Li²⁺ column density from photon transmission

THE PROBLEM

A probe beam crosses the plasma of a lithium discharge source. Its transmission T is recorded at three photon energies E. The readings below were made for this exercise and rounded as data are.

Reading 1: E₁ = 185 eV, T₁ = 0.407
Reading 2: E₂ = 370 eV, T₂ = 0.724
Reading 3: E₃ = 250 eV, T₃ = 0.594

Each transmission has an independent relative standard uncertainty r = 1 percent. The energy scale has a relative standard uncertainty q = 0.3 percent, common to all readings and independent of the transmission noise. Plasma emission has been subtracted.

Find the column density N of Li²⁺ ions along the beam and the throughput g of the optics, with their uncertainties. Readings 1 and 2 serve for the inversion, and reading 3 tests it.

THE MODEL

Li²⁺ ions in their 1s ground state are taken as the sole absorber in the plasma. The factor g is taken as independent of photon energy. The Beer–Lambert law then gives

T(E) = g exp[−N σ(E)].

For a one-electron ion of nuclear charge Z, the nonrelativistic dipole cross-section with a fixed point nucleus is

σ(E) = (A/Z²) (I/E)⁴ exp[4 − 4 arctan(h)/h] / [1 − exp(−2π/h)],

h = √(E/I − 1), E > I,

A = 2⁹π²αa₀²/(3e⁴) = 6.30 Mb.

Here α is the fine-structure constant, a₀ the Bohr radius, e the base of natural logarithms, and 1 Mb = 10⁻¹⁸ cm². The threshold is I = Z² Eₕ/2, where Eₕ is the Hartree energy. With Z = 3, I = 122.5 eV, so all three readings lie above threshold. The cross-sections are

σ₁ = 0.228 Mb, σ₂ = 0.0314 Mb, σ₃ = 0.0976 Mb.

THE INVERSION

Set y = ln T. The model becomes linear in N and ln g:

y₁ = ln g − Nσ₁
y₂ = ln g − Nσ₂.

Subtraction removes g. With D = σ₁ − σ₂,

N = (y₂ − y₁)/D = ln(T₂/T₁)/D = 2.93 × 10¹⁸ cm⁻².

Back-substitution gives

ln g = y₂ + Nσ₂ = (σ₁y₂ − σ₂y₁)/D, so g = 0.794.

Setting g = 1 and using reading 1 alone would give −y₁/σ₁ = N − ln(g)/σ₁. That estimate exceeds the two-energy result by 34.6 percent, because it assigns the optical loss to the ions.

ERRORS FROM THE TRANSMISSIONS

To first order, δy = δT/T, so y₁ and y₂ each have standard uncertainty r. Independent errors add in quadrature:

s(N) = √2 r/D
s(ln g) = r √(σ₁² + σ₂²)/D.

The first is 2.46 percent of N. The second is a relative uncertainty of 1.17 percent in g. Both results contain the same readings, so their errors are correlated:

cov(N, ln g) = r²(σ₁ + σ₂)/D².

The correlation coefficient from this noise is 0.797. An overestimated throughput therefore tends to accompany an overestimated column density.

ERRORS FROM THE ENERGY SCALE

Let every true photon energy be (1 + ε) times its stated value. The cross-section changes by δσ = σγε, where γ is its logarithmic slope:

γ = d ln σ/d ln E
  = −4 − 2/h² + (E/I)/h³ × [2 arctan(h) + π/(exp(2π/h) − 1)].

This follows by differentiating ln σ with dh/dE = 1/(2hI). For h → ∞ the slope tends to −7/2, so the model cross-section falls as E^(−7/2). At the two energies used here, γ₁ = −2.78 and γ₂ = −2.94.

The readings fix the product ND. Hence D δN + N δD = 0, and

δN/N = −Kε, K = (σ₁γ₁ − σ₂γ₂)/D = −2.75.

Differentiating ln g = y₂ + Nσ₂ and inserting δN gives

δ(ln g) = Nσ₁σ₂(γ₂ − γ₁)ε/D.

Replacing |ε| by q gives contributions of 0.826 percent to N and 0.00505 percent to g.

THE TEST WITH READING 3

The inferred parameters predict T₃ = g exp(−Nσ₃) = 0.596. In terms of the first two readings,

ln T₃,pred = w y₁ + (1 − w) y₂, w = (σ₃ − σ₂)/D.

The difference between the measured and predicted logarithms has a standard uncertainty, from transmission noise alone, of

r √[1 + w² + (1 − w)²] = 0.012.

The actual difference is −0.0037. Its magnitude is below one standard uncertainty, so reading 3 is consistent with the model.

The two-energy inversion, with N = 2.93 × 10¹⁸ cm⁻² and g = 0.794, is compared with the estimate from reading 1 alone, with N = 3.95 × 10¹⁸ cm⁻² and g = 1, by plotting the transmission each gives against photon energy. Both curves pass through reading 1, but only the two-energy curve also passes through reading 2 and close to reading 3. The curve for g = 1 lies above both of these readings.

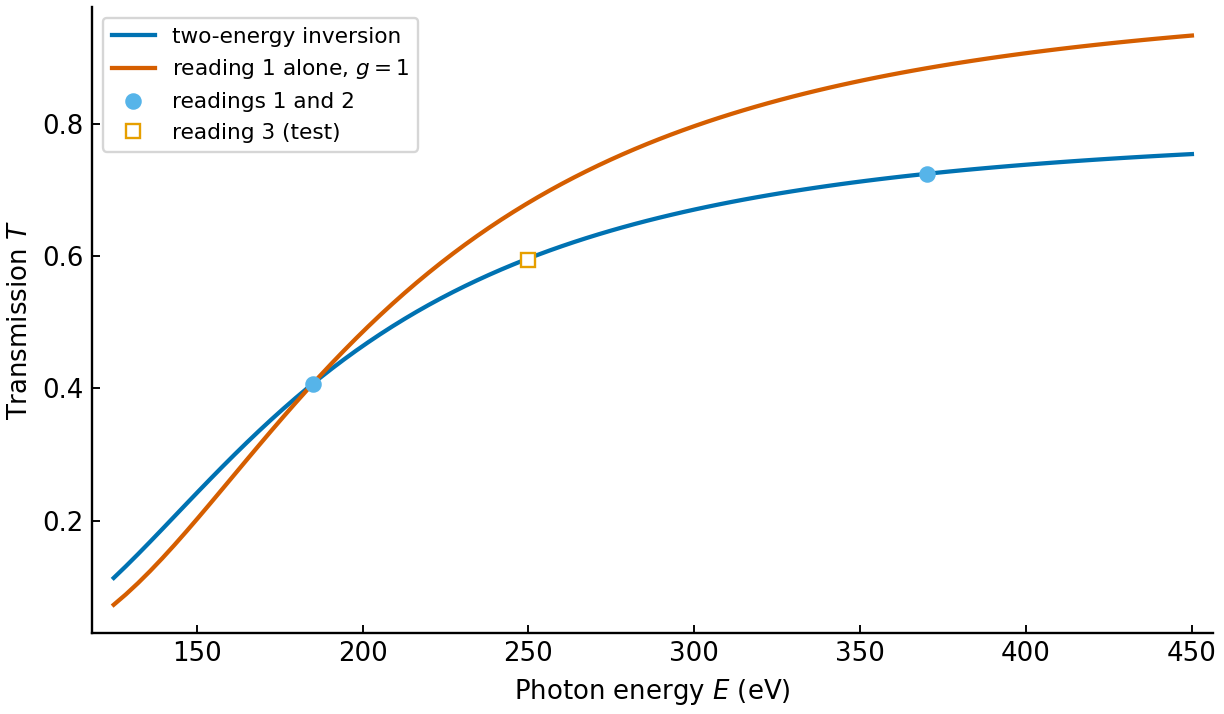

THE ANSWER

Combining the noise and energy-scale contributions in quadrature gives

N = (2.93 ± 0.08) × 10¹⁸ cm⁻²
g = 0.794 ± 0.009

as standard uncertainties. At 185 eV the inferred Li²⁺ column alone transmits exp(−Nσ₁) = 0.513 of the beam; the remaining factor in T₁ is g.